\section*{Birks kinetics with an encounter pair of finite lifetime}

\subsection*{The two-state result and the assumption examined}

An instantaneous pulse at $t=0$ excites monomers in a solution that contains a binding partner at concentration $c$. Let $N(t)$ be the fraction of the initially excited molecules that are excited monomers at time $t$, and $D(t)$ the fraction that are excited complexes. The complex is an excimer if the partners are alike and an exciplex if they differ. The two fluorescence intensities are proportional to $N$ and $D$. The partner is in excess, so that $c$ is constant, excited species do not interact with each other, and $N(0)=1$, $D(0)=0$. If $k_M$ and $k_D$ are the rate constants for radiative plus nonradiative decay of monomer and complex, the populations obey
\begin{equation}\label{eq:balance}
\frac{dN}{dt}=-k_MN-J,\qquad \frac{dD}{dt}=-k_DD+J,
\end{equation}
where $J$ is the net rate of complex formation.

The assumption examined here is that association and dissociation are single steps, with no intermediate of finite lifetime. It enters when Eq.~\eqref{eq:balance} is closed by making $J$ a function of the populations at the same instant:
\begin{equation}\label{eq:closure}
J=aN-bD,\qquad a=k_{DM}c,\qquad b=k_{MD}.
\end{equation}
Here $k_{DM}$ is the second-order association constant and $k_{MD}$ the first-order dissociation constant. All rate constants are taken to be positive. With $X=k_M+a$ and $Y=k_D+b$, Eqs.~\eqref{eq:balance} and \eqref{eq:closure} give the Birks decay constants
\begin{equation}\label{eq:lambda}
\lambda_{1,2}=\tfrac12\,(X+Y\mp W),\qquad W=\sqrt{(Y-X)^2+4ab},
\end{equation}
and the decay laws
\begin{equation}\label{eq:birks}
N\propto e^{-\lambda_1t}+A\,e^{-\lambda_2t},\qquad
A=\frac{X-\lambda_1}{\lambda_2-X},\qquad
D=\frac{a}{W}\left(e^{-\lambda_1t}-e^{-\lambda_2t}\right).
\end{equation}

\subsection*{Statement of the first correction}

To drop the assumption, let the excited monomer $\mathrm{M}^*$ and the partner $\mathrm{Q}$ pass through an encounter pair, in which they are neighbours but are not yet bound:
\begin{equation}\label{eq:scheme}
\mathrm{M}^*+\mathrm{Q}
\;\underset{k_{-1}}{\overset{k_1}{\rightleftharpoons}}\;
(\mathrm{M}^*\cdots\mathrm{Q})
\;\underset{k_{-2}}{\overset{k_2}{\rightleftharpoons}}\;
\mathrm{D}^*.
\end{equation}
The premises of this scheme are the following.
\begin{enumerate}
\item The pair is a single kinetic state containing one partner molecule, and the four rate constants of Eq.~\eqref{eq:scheme} are independent of time and concentration.
\item An excited monomer in a pair decays and radiates as a free one does. The pair population $P$ is therefore counted as part of $N$, and the free population is $N-P$.
\item In the ground state, pairs form and separate with the same $k_1$ and $k_{-1}$ and are in equilibrium before the pulse. Free and paired monomers absorb equally. Hence $P(0)=Kc/(1+Kc)$, with $K=k_1/k_{-1}$.
\end{enumerate}
Define the lifetime $\tau$ of the pair against separation and binding, and the branching fractions $p$ and $q$, by
\begin{equation}\label{eq:tau}
\tau=\frac{1}{k_{-1}+k_2},\qquad p=k_2\tau,\qquad q=k_{-1}\tau=1-p.
\end{equation}
The expansion is in powers of $\tau$ at fixed $p$, $c$, $k_1$, $k_{-2}$, $k_M$ and $k_D$, with $0<p<1$. In other words, $k_{-1}$ and $k_2$ are made large together.

\paragraph{Zeroth order.} For $\tau\to0$ the Birks result is recovered, with
\begin{equation}\label{eq:identify}
k_{DM}=p\,k_1,\qquad k_{MD}=q\,k_{-2}.
\end{equation}
From here on $a$, $b$, $X$, $Y$, $W$, $\lambda_{1,2}$ and $A$ denote the two-state quantities formed with these constants, and a tilde marks a corrected quantity.

\paragraph{Form of the decays.} At first order each decay acquires a third, fast exponential:
\begin{equation}\label{eq:three}
\begin{aligned}
N&=\tilde C_1e^{-\tilde\lambda_1t}+\tilde C_2e^{-\tilde\lambda_2t}+f\,e^{-\Lambda t},\\
D&=\tilde B_1e^{-\tilde\lambda_1t}-\tilde B_2e^{-\tilde\lambda_2t}-f\,e^{-\Lambda t}.
\end{aligned}
\end{equation}
Its amplitude and decay constant are
\begin{equation}\label{eq:fast}
f=\tau\,\frac{p}{q}\,a,\qquad \Lambda=\frac1\tau+k_M+\sigma+O(\tau),
\end{equation}
with $\sigma$ defined in Eq.~\eqref{eq:sigma} below.

\paragraph{Slow decay constants.} The constants $\tilde\lambda_{1,2}$ follow from Eq.~\eqref{eq:lambda} when $a$ and $b$ are replaced by $\tilde a=a+\delta a$ and $\tilde b=b+\delta b$, where
\begin{equation}\label{eq:dadb}
\frac{\delta a}{a}=-\tau\sigma,\qquad \frac{\delta b}{b}=\tau\rho,
\end{equation}
\begin{equation}\label{eq:sigma}
\sigma=\frac{q}{p}\,a+\frac{p}{q}\,b,\qquad
\rho=\frac{1+q}{q}\,a-\frac{p}{q}\,(b+k_D-k_M).
\end{equation}
The shifts $\delta\lambda_i=\tilde\lambda_i-\lambda_i$ are
\begin{equation}\label{eq:dlambda}
\delta\lambda_{1,2}=\mp\,\frac{(\lambda_{1,2}-k_D)\,\delta a+(\lambda_{1,2}-k_M)\,\delta b}{W}.
\end{equation}

\paragraph{Amplitude ratios.} The two slow amplitudes of the complex are no longer equal:
\begin{equation}\label{eq:eta}
\frac{\tilde B_2}{\tilde B_1}=1-\eta,\qquad \eta=\tau\,\frac{p}{q}\,W.
\end{equation}
The monomer ratio $\tilde C_2/\tilde C_1=A+\delta A$ changes by
\begin{equation}\label{eq:dA}
\frac{\delta A}{A}=\frac{\delta a-\delta\lambda_1}{X-\lambda_1}
-\frac{\delta\lambda_2-\delta a}{\lambda_2-X}-\eta .
\end{equation}
The fast amplitudes and Eqs.~\eqref{eq:dadb} and \eqref{eq:dlambda}--\eqref{eq:dA} have remainders of order $\tau^2$.

\subsection*{Proof}

\paragraph{The two-state problem with general initial values.} Equations~\eqref{eq:balance} and \eqref{eq:closure} read $dN/dt=-XN+bD$ and $dD/dt=aN-YD$. A solution proportional to $e^{-\lambda t}$ exists when
\begin{equation}\label{eq:chi}
\begin{aligned}
\chi(\lambda)&=(\lambda-X)(\lambda-Y)-ab\\
&=(\lambda-k_M)(\lambda-k_D)-a(\lambda-k_D)-b(\lambda-k_M)
\end{aligned}
\end{equation}
vanishes. The roots are those of Eq.~\eqref{eq:lambda}, and they are distinct because $ab>0$. Evaluating $\chi(\lambda)=(\lambda-\lambda_1)(\lambda-\lambda_2)$ at $\lambda=X$ gives
\begin{equation}\label{eq:product}
(X-\lambda_1)(\lambda_2-X)=ab.
\end{equation}
Write $N=C_1e^{-\lambda_1t}+C_2e^{-\lambda_2t}$ and $D=B_1e^{-\lambda_1t}-B_2e^{-\lambda_2t}$. Matching the initial values $N_0$, $D_0$ and the initial slopes $-XN_0+bD_0$, $aN_0-YD_0$ yields
\begin{equation}\label{eq:amplitudes}
\begin{aligned}
C_1&=\frac{(\lambda_2-X)N_0+bD_0}{W},&\qquad
C_2&=\frac{(X-\lambda_1)N_0-bD_0}{W},\\
B_1&=\frac{aN_0+(\lambda_2-Y)D_0}{W},&\qquad
B_2&=B_1-D_0 .
\end{aligned}
\end{equation}
For $N_0=1$ and $D_0=0$ this is Eq.~\eqref{eq:birks}.

\paragraph{The equation that replaces the closure.} In the scheme of Eq.~\eqref{eq:scheme}, the balance \eqref{eq:balance} still holds by the second premise, and
\begin{equation}\label{eq:pair}
\begin{aligned}
J&=k_2P-k_{-2}D,\\
\frac{dP}{dt}&=k_1c\,(N-P)-\left(k_M+\frac1\tau\right)P+k_{-2}D .
\end{aligned}
\end{equation}
Differentiate $J$, insert $dP/dt$ and $dD/dt$, and eliminate $P$ through $k_2P=J+k_{-2}D$. With $k_1c=a/p$, $k_2=p/\tau$ and $k_{-2}=b/q$, the result is
\begin{equation}\label{eq:flux}
\frac{dJ}{dt}=-gJ+\frac{a}{\tau}\,N-\frac{\beta}{\tau}\,D,
\end{equation}
where
\begin{equation}\label{eq:gbeta}
g=\frac1\tau+k_M+\frac ap+\frac bq,\qquad
\beta=b\left[1+\frac{\tau}{q}\left(\frac ap+k_M-k_D\right)\right].
\end{equation}
The rate $J$ is now a third dynamical variable with its own relaxation time. Multiplying Eq.~\eqref{eq:flux} by $\tau$ and setting $\tau=0$ returns Eq.~\eqref{eq:closure}, with the constants of Eq.~\eqref{eq:identify}. The two-state assumption thus discards both the terms proportional to $\tau$ and the freedom to prescribe $J(0)$. The first loss is repaired by $\delta a$ and $\delta b$, the second by $f$.

\paragraph{Separation of the fast variable.} Seek constants $\tilde a$, $\tilde b$ and $\Lambda$ for which the combination $u=J-\tilde aN+\tilde bD$ obeys $du/dt=-\Lambda u$. Equations~\eqref{eq:balance} and \eqref{eq:flux} give
\begin{equation}\label{eq:du}
\frac{du}{dt}=-(g-\tilde a-\tilde b)\,J
+\left(\frac a\tau+\tilde ak_M\right)N
-\left(\frac\beta\tau+\tilde bk_D\right)D .
\end{equation}
Comparison of the coefficients of $J$, $N$ and $D$ with those of $-\Lambda u$ requires
\begin{equation}\label{eq:conditions}
\Lambda=g-\tilde a-\tilde b,\qquad
\tilde a=\frac{a}{\tau(\Lambda-k_M)},\qquad
\tilde b=\frac{\beta}{\tau(\Lambda-k_D)} .
\end{equation}
For $w=\tau\Lambda$ these conditions combine into
\begin{equation}\label{eq:w}
w=\tau g-\frac{\tau a}{w-\tau k_M}-\frac{\tau\beta}{w-\tau k_D}.
\end{equation}
The right side is analytic near $\tau=0$, $w=1$, and at $\tau=0$ it equals 1 whatever the value of $w$. By the implicit function theorem there is a root with a convergent power series in $\tau$, which begins
\begin{equation}\label{eq:wseries}
w=1+\tau\left(k_M+\frac ap+\frac bq-a-b\right)+O(\tau^2)
=1+\tau(k_M+\sigma)+O(\tau^2).
\end{equation}
This is $\Lambda$ of Eq.~\eqref{eq:fast}. Substitution in Eq.~\eqref{eq:conditions} gives, to first order,
\begin{equation}\label{eq:expand}
\frac{\tilde a}{a}=1-\tau\sigma,\qquad
\frac{\tilde b}{b}=1+\frac\tau q\left(\frac ap+k_M-k_D\right)-\tau(\sigma+k_M-k_D).
\end{equation}
The identities $1/q-1=p/q$ and $1/(pq)-q/p=(1+q)/q$ reduce the second expression to $1+\tau\rho$, which proves Eq.~\eqref{eq:dadb}.

\paragraph{Amplitude of the fast term.} By Eq.~\eqref{eq:conditions}, the functions
\begin{equation}\label{eq:mode}
J_{\rm f}=j\,e^{-\Lambda t},\qquad
N_{\rm f}=\frac{j\,e^{-\Lambda t}}{\Lambda-k_M},\qquad
D_{\rm f}=-\frac{j\,e^{-\Lambda t}}{\Lambda-k_D}
\end{equation}
solve Eqs.~\eqref{eq:balance} and \eqref{eq:flux} for any constant $j$. For this solution $u(0)=j\,[1+O(\tau)]$. For the actual solution, the third premise and $Kc=\tau a/(pq)$ give $J(0)=k_2P(0)=a/q+O(\tau)$, so that
\begin{equation}\label{eq:u0}
u(0)=J(0)-\tilde a=\frac aq-a+O(\tau)=\frac pq\,a+O(\tau).
\end{equation}
Choose $j$ so that the solution \eqref{eq:mode} carries the whole of $u(0)$. Since $\Lambda=1/\tau+O(1)$, its amplitudes in $N$ and $D$ are then $f$ and $-f$ up to terms of order $\tau^2$, with $f$ as in Eq.~\eqref{eq:fast}.

The remainder of the solution has $u=0$ initially, and therefore at all later times. It satisfies $J=\tilde aN-\tilde bD$, which is the two-state closure with corrected constants, and it starts from $N_0=1-f$, $D_0=f$. This proves Eq.~\eqref{eq:three}. 

\paragraph{Slow decay constants and amplitudes.} Varying $a$ and $b$ in the second form of Eq.~\eqref{eq:chi} at a root gives
\begin{equation}\label{eq:vary}
\chi'(\lambda_i)\,\delta\lambda_i=(\lambda_i-k_D)\,\delta a+(\lambda_i-k_M)\,\delta b .
\end{equation}
With $\chi'(\lambda_1)=-W$ and $\chi'(\lambda_2)=W$, this is Eq.~\eqref{eq:dlambda}.

Now use Eq.~\eqref{eq:amplitudes} with the corrected constants and with $N_0=1-f$, $D_0=f$. For the complex, $\tilde B_2/\tilde B_1=1-f/\tilde B_1$ and $\tilde B_1=a/W+O(\tau)$. Since $fW/a=\eta$, Eq.~\eqref{eq:eta} follows. For the monomer, with $\tilde X=X+\delta a$,
\begin{equation}\label{eq:Atilde}
\frac{\tilde C_2}{\tilde C_1}
=\frac{(\tilde X-\tilde\lambda_1)(1-f)-\tilde bf}{(\tilde\lambda_2-\tilde X)(1-f)+\tilde bf}.
\end{equation}
In the first-order expansion of the logarithm of this ratio, the factors $1-f$ cancel. The shifts of $X$ and $\lambda_{1,2}$ give the first two terms of Eq.~\eqref{eq:dA}. The terms in $\tilde bf$ give
\begin{equation}\label{eq:last}
-bf\left(\frac1{X-\lambda_1}+\frac1{\lambda_2-X}\right)=-\frac{bfW}{ab}=-\eta
\end{equation}
by Eq.~\eqref{eq:product}, which completes the proof.

\subsection*{Two signatures of the pair}

In the two-state result the sum $\lambda_1+\lambda_2=X+Y$ is linear in $c$, with slope $k_{DM}$. Adding $\delta a+\delta b$ gives, to first order,
\begin{equation}\label{eq:sum}
\tilde\lambda_1+\tilde\lambda_2=X+Y
+\tau\left[2ab-\frac qp\,a^2-\frac pq\,b\,(b+k_D-k_M)\right].
\end{equation}
The sum is therefore concave in $c$, with the quadratic term $-\tau(q/p)k_{DM}^2c^2$. Neither this curvature nor the inequality of $\tilde B_1$ and $\tilde B_2$ can be absorbed by choosing other constants in Eqs.~\eqref{eq:lambda} and \eqref{eq:birks}. The curvature determines $\tau q/p$, and $\eta$ determines $\tau p/q$. At this order the two together fix both $\tau$ and $p$.

\subsection*{Size in a model of anthracene and triethylamine in hexane}

Let $\mathrm{M}^*$ stand for excited anthracene, $\mathrm{Q}$ for triethylamine and $\mathrm{D}^*$ for their exciplex in hexane. All six rate constants are assumed, round parameters, so the results are those of the model and not measured properties of this solution. The assumed decay constants are $k_M=0.2$~ns$^{-1}$ and $k_D=0.05$~ns$^{-1}$. The assumed constants for encounter and separation are $k_1=20$~L\,mol$^{-1}$\,ns$^{-1}$ and $k_{-1}=20$~ns$^{-1}$. Those for binding and its reverse are $k_2=30$~ns$^{-1}$ and $k_{-2}=0.25$~ns$^{-1}$. The amine concentration is $c=0.05$~mol\,L$^{-1}$.

These values give $\tau=20$~ps, $p=0.60$ and $Kc=0.050$. The two-state decay times are $1/\lambda_1=14.7$~ns and $1/\lambda_2=1.13$~ns. Equation~\eqref{eq:fast} adds a component of decay time $1/\Lambda=19.7$~ps and amplitude $f=0.018$.

The table lists the relative changes of the other quantities. The first-order column follows from Eqs.~\eqref{eq:dadb}--\eqref{eq:dA}. The last column comes from the eigenvalues and eigenvectors of the linear system \eqref{eq:balance} and \eqref{eq:pair}, without expansion in $\tau$. Its first two entries use Eq.~\eqref{eq:conditions}, with the largest decay constant as $\Lambda$. The corrected values of $k_{DM}$ and $k_{MD}$ are the apparent constants $\tilde a/c$ and $\tilde b$.

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & Two-state value & First-order change (\%) & Unexpanded change (\%)\\
\hline
$k_{DM}$ (L\,mol$^{-1}$\,ns$^{-1}$) & $12$ & $-1.10$ & $-1.09$\\
$k_{MD}$ (ns$^{-1}$) & $0.100$ & $4.35$ & $4.29$\\
$\lambda_1$ (ns$^{-1}$) & $0.0680$ & $1.25$ & $1.24$\\
$\lambda_2$ (ns$^{-1}$) & $0.882$ & $-0.35$ & $-0.35$\\
$A$ & $8.93$ & $-7.73$ & $-7.16$\\
$B_2/B_1$ & $1$ & $-2.44$ & $-2.27$\\
\hline
\end{tabular}
\end{center}

In every row the first-order change differs from the unexpanded one by less than a tenth of the latter. The monomer amplitude ratio $A$ has the largest relative change, and both amplitude ratios change more than either slow decay constant. The three terms of Eq.~\eqref{eq:dA}, signs included, contribute $-1.02$\,\%, $-4.27$\,\% and $-2.44$\,\%. The second is the largest in magnitude; its denominator $\lambda_2-X$ is smaller than that of the first by the factor $A$.

At other concentrations, Eqs.~\eqref{eq:dadb} and \eqref{eq:sigma} give for the same model
\begin{equation}\label{eq:numbers}
\begin{aligned}
\frac{\delta a}{a}&=-0.0030-\left(0.16\ \mathrm{L\,mol^{-1}}\right)c,\\
\frac{\delta b}{b}&=0.0015+\left(0.84\ \mathrm{L\,mol^{-1}}\right)c .
\end{aligned}
\end{equation}
To first order in $\tau$, the apparent association constant falls and the apparent dissociation constant rises as amine is added. Dilution removes the terms proportional to $c$ and leaves the constant terms, which arise because a dissociating exciplex also passes through the pair.

The first-order changes of $k_{DM}$, $k_{MD}$ and $A$ are compared below with the unexpanded ones over a range of amine concentrations, with the six rate constants held fixed ($\tau=20$~ps, $p=0.60$) and the tabulated $c=0.05$~mol\,L$^{-1}$ marked on the logarithmic axis. In dilute solution the changes are small and the two calculations nearly coincide. All three changes grow in magnitude as amine is added; that of $A$ is the largest throughout, and the first-order result increasingly overestimates it.

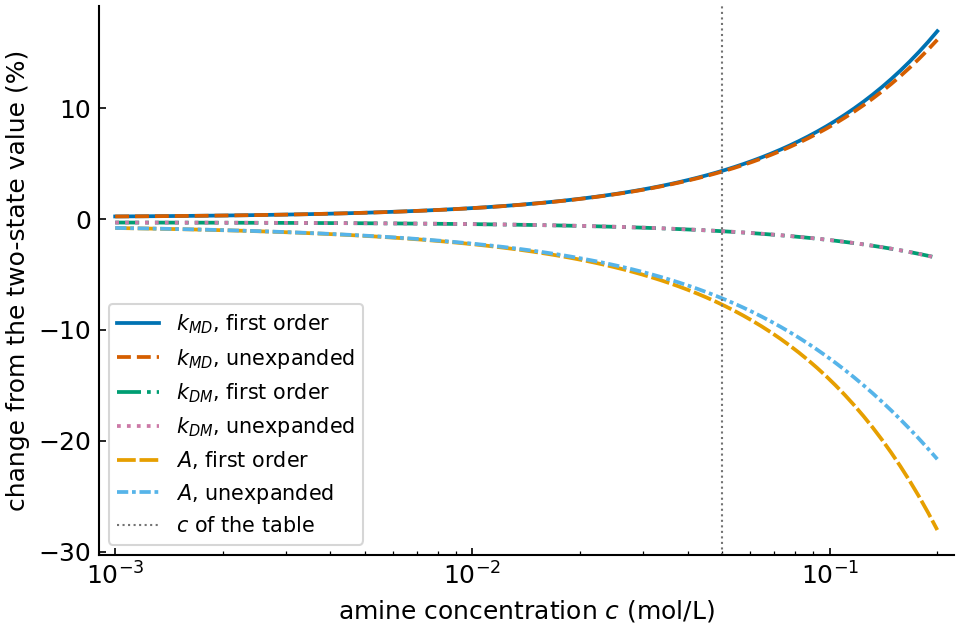

